# Why does a self-confined polysilicon channel give an inverse-square gate law?

**Question.** I have an n-channel polysilicon transistor with a 100 nm thick film and a 100 nm gate oxide. The grain-boundary barrier is set by the carrier density, and the gate both supplies the carriers and squeezes them towards the oxide. If I use the classical half-charge thickness $2\varepsilon kT/(qC_{ox}V)$ for the carrier layer, how does the drain current depend on gate voltage? Do the temperature and the permittivity of the silicon survive in the slope?

---

**Answer.** They drop out. The barrier divided by $kT$ is $q^2N_t^2/(4C_{ox}^2V^2)$, so $\ln(I_D/V)$ is linear in $1/V^2$ with slope $-q^2N_t^2/(4C_{ox}^2)$. The derivation follows.

## Premises and conventions

Here $q>0$ is the elementary charge, $\varepsilon$ the permittivity of the film, $C_{ox}$ the oxide capacitance per area, and $x$ the depth below the oxide. $V$ is the gate voltage measured from threshold.

1. The gate induces an electron sheet charge of magnitude $Q=C_{ox}V$. The drain voltage satisfies $V_D\ll V$, so $Q$ is uniform along the channel.
2. Across the film, electrons obey Boltzmann statistics. Holes and ionised dopants are left out of the space charge, and the field vanishes at the back face.
3. Grain boundaries stand perpendicular to the current. Each holds $N_t$ trapped electrons per boundary area, independent of $V$ and $T$.
4. For the barrier, the layer is replaced by a uniform slab that carries all of $Q$ and is as thick as the half-charge depth. In the slab, the gate's compensating charge acts as a fixed positive background equal to the electron density $n$ inside a grain. The potential at a boundary varies only along the current.
5. Grains are partly depleted, and the drain voltage drops across the boundaries, which electrons cross by thermionic emission.

## Step 1: the thickness of the carrier layer

Let $F(x)$ be the field pointing into the film. Gauss's law and Boltzmann equilibrium give

$$\frac{dF}{dx}=-\frac{q\,n(x)}{\varepsilon},\qquad kT\frac{dn}{dx}=-q\,n(x)F .$$

Substituting the first equation into the second gives $kT\,dn/dx=\varepsilon F\,dF/dx$. Integration gives

$$n(x)=n_b+\frac{\varepsilon F^2}{2kT},$$

where $n_b$ is the density at the back face, where $F=0$.

First take a film much thicker than the carrier layer, so that $n_b\to0$. Then

$$\frac{dF}{dx}=-\frac{q}{2kT}F^2
\quad\Rightarrow\quad
\frac1F=\frac1{F_s}+\frac{qx}{2kT}.$$

The surface field is $F_s=Q/\varepsilon$, hence

$$F=\frac{Q/\varepsilon}{1+x/x_0},\qquad
n(x)=\frac{n_s}{(1+x/x_0)^2},$$

$$x_0=\frac{2\varepsilon kT}{qQ}=\frac{2\varepsilon kT}{qC_{ox}V},\qquad
n_s=\frac{Q^2}{2\varepsilon kT}.$$

The charge between the oxide and depth $x$ is $\varepsilon(F_s-F)=Q\,x/(x+x_0)$. It equals $Q/2$ at $x=x_0$, which identifies $x_0$ as the half-charge thickness.

The slab of premise 4 therefore has density

$$n=\frac{Q}{qx_0}=\frac{Q^2}{2\varepsilon kT}=n_s .$$

Its density equals the surface density of the actual profile.

## Step 2: what the finite film changes

For a film of thickness $d$, keep $n_b$. The field equation becomes

$$\frac{dF}{dx}=-\frac{q n_b}{\varepsilon}-\frac{q}{2kT}F^2,$$

and the solution with $F(d)=0$ is

$$F=\frac{2kT\kappa}{q}\tan[\kappa(d-x)],\qquad \kappa^2=\frac{q^2n_b}{2\varepsilon kT}.$$

The field is finite throughout the film, so $\kappa d<\pi/2$. The surface density is now $n_b+Q^2/(2\varepsilon kT)$. Relative to the thick-film value, it is raised by the fraction

$$\delta=\frac{2\varepsilon kT\,n_b}{Q^2}=(\kappa x_0)^2<\left(\frac{\pi x_0}{2d}\right)^2 .$$

The condition for self-confinement is thus $x_0\ll d$. Under it the film thickness drops out, and I use $n=Q^2/(2\varepsilon kT)$ below.

## Step 3: the grain-boundary barrier

The trapped electrons leave a depleted width $w$ on each side of the boundary. Neutrality requires

$$2nw=N_t\quad\Rightarrow\quad w=\frac{N_t}{2n}.$$

Partial depletion of grains of length $g$ means $2w<g$. At distance $y$ from the boundary, the uncovered background gives a field of magnitude $qn(w-y)/\varepsilon$. Integrating the force on an electron from the boundary to the depletion edge gives the barrier height:

$$E_B=\frac{q^2n}{\varepsilon}\int_0^w(w-y)\,dy
=\frac{q^2nw^2}{2\varepsilon}
=\frac{q^2N_t^2}{8\varepsilon n}.$$

Insert the slab density:

$$E_B=\frac{q^2N_t^2}{8\varepsilon}\,\frac{2\varepsilon kT}{C_{ox}^2V^2}
\quad\Rightarrow\quad
\boxed{\frac{E_B}{kT}=\frac{q^2N_t^2}{4C_{ox}^2V^2}}$$

The permittivity cancels because a larger $\varepsilon$ screens the boundary charge better but also widens the layer and dilutes its carriers. The temperature cancels in the ratio because the layer thickness, and with it $E_B$, is proportional to $T$.

One factor $1/V$ comes from the amount of charge and the other from its confinement. With a fixed thickness $t$ instead, $n=C_{ox}V/(qt)$ would give

$$\frac{E_B}{kT}=\frac{q^3N_t^2t}{8\varepsilon kT\,C_{ox}V},$$

which goes as $1/V$ and keeps both $\varepsilon$ and $T$.

## Step 4: the drain current

For a Maxwell distribution with effective mass $m$, the one-way particle flux over the barrier at zero bias is

$$n\int_{\sqrt{2E_B/m}}^{\infty}v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}dv
=n\sqrt{\frac{kT}{2\pi m}}\;e^{-E_B/kT}.$$

A small voltage $V_b$ across the boundary, split evenly between its two sides, multiplies the opposing fluxes by $e^{\pm qV_b/2kT}$. Their difference carries the factor $2\sinh(qV_b/2kT)\to qV_b/kT$ for $qV_b\ll kT$. The current density is therefore

$$J=qn\sqrt{\frac{kT}{2\pi m}}\;\frac{qV_b}{kT}\,e^{-E_B/kT}.$$

A channel of length $L$ has $L/g$ boundaries in series, so $V_b=V_Dg/L$. Multiply $J$ by the channel width $W$ and the slab thickness $x_0$, and use $qnx_0=C_{ox}V$:

$$I_D=\frac WL\,\mu_0C_{ox}V\,V_D\,e^{-E_B/kT},\qquad
\mu_0=\frac{qg}{\sqrt{2\pi mkT}} .$$

The prefactor $\mu_0$ contains no gate voltage. Dividing by $V$ and taking the logarithm, with currents and voltages expressed in fixed units, gives

$$\boxed{\ln\frac{I_D}{V}=\ln\!\left(\frac WL\mu_0C_{ox}V_D\right)-\frac{q^2N_t^2}{4C_{ox}^2}\,\frac1{V^2}}$$

At fixed $V_D$ this is a straight line in $1/V^2$. Temperature enters the intercept through $\mu_0$, but not the slope. If the slope is $-B$, the trap density follows as $N_t=2C_{ox}\sqrt B/q$.

## Numerical illustration

Take a model device with your 100 nm film and 100 nm oxide at 300 K. The assumed parameters are:

- relative permittivities 12 (film) and 4 (oxide)
- trap density $N_t=$ 4 × 10¹² cm⁻²
- grain length 100 nm and channel length 10 µm
- drain voltage 0.1 V
- effective density of states $N_c=$ 3 × 10¹⁹ cm⁻³

The oxide capacitance is 35.4 nF/cm², and the formulas above give:

| $V$ (V) | $x_0$ (nm) | $n$ (cm⁻³) | $E_B$ (meV) | $E_B/kT$ |
|---|---|---|---|---|
| 4 | 3.88 | 2.28 × 10¹⁸ | 132 | 5.12 |
| 5 | 3.10 | 3.56 × 10¹⁸ | 84.6 | 3.27 |
| 6 | 2.59 | 5.13 × 10¹⁸ | 58.8 | 2.27 |

The premises can be checked with these values:

- **Self-confinement:** the largest $x_0$ is 3.88 nm in a 100 nm film. The finite film raises the surface density there by 0.34 percent.
- **Partial depletion:** the largest total depleted width is $2w=$ 17.5 nm, less than the grain length.
- **Boltzmann statistics:** the largest $n/N_c$ is 0.17.
- **Small bias:** each boundary takes 1 mV, against $kT/q=$ 25.9 mV.

The slope of $\ln(I_D/V)$ against $1/V^2$ is −81.9 V². Raising $V$ from 4 V to 6 V multiplies the drain current by 25.7.

At 350 K and $V=$ 4 V, the barrier rises from 132 meV to 154 meV, while $E_B/kT$ stays at 5.12. The slope of this model device is therefore the same at both temperatures.

The plot below shows $I_D/V$ relative to its value without a barrier at the same temperature, $e^{-E_B/kT}$, against $1/V^2$ for $N_t=$ 4 × 10¹² cm⁻². The self-confined layer gives a single straight line for both temperatures. A layer held at a thickness of 3.88 nm responds less steeply to the gate, and its curve shifts between 300 K and 350 K.

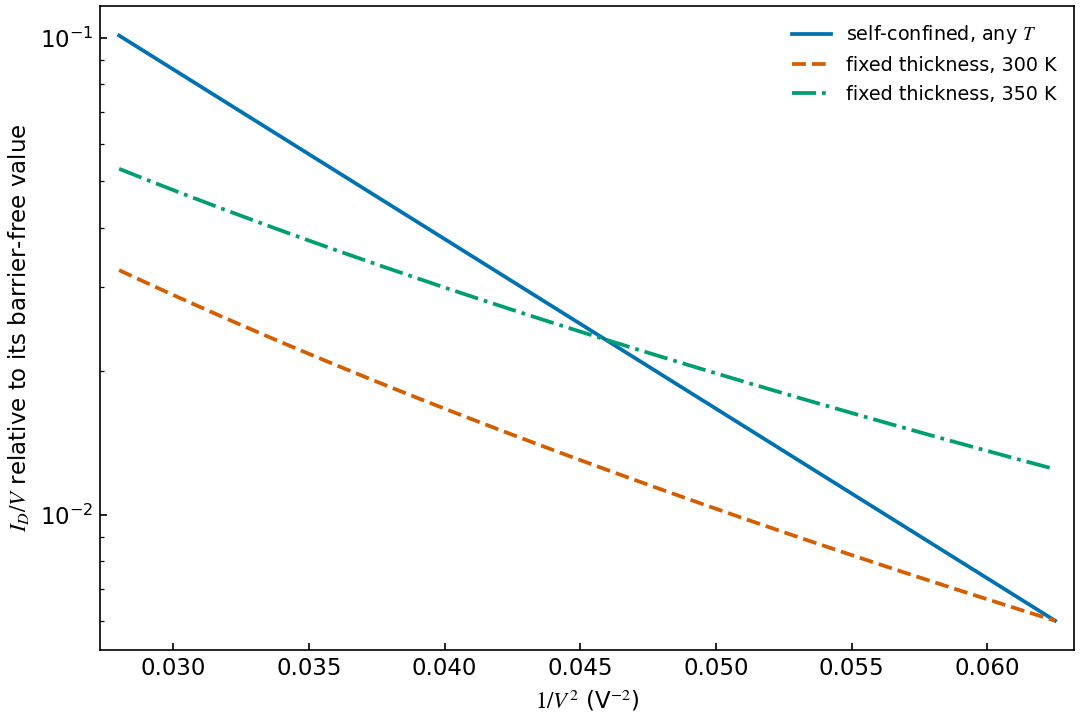

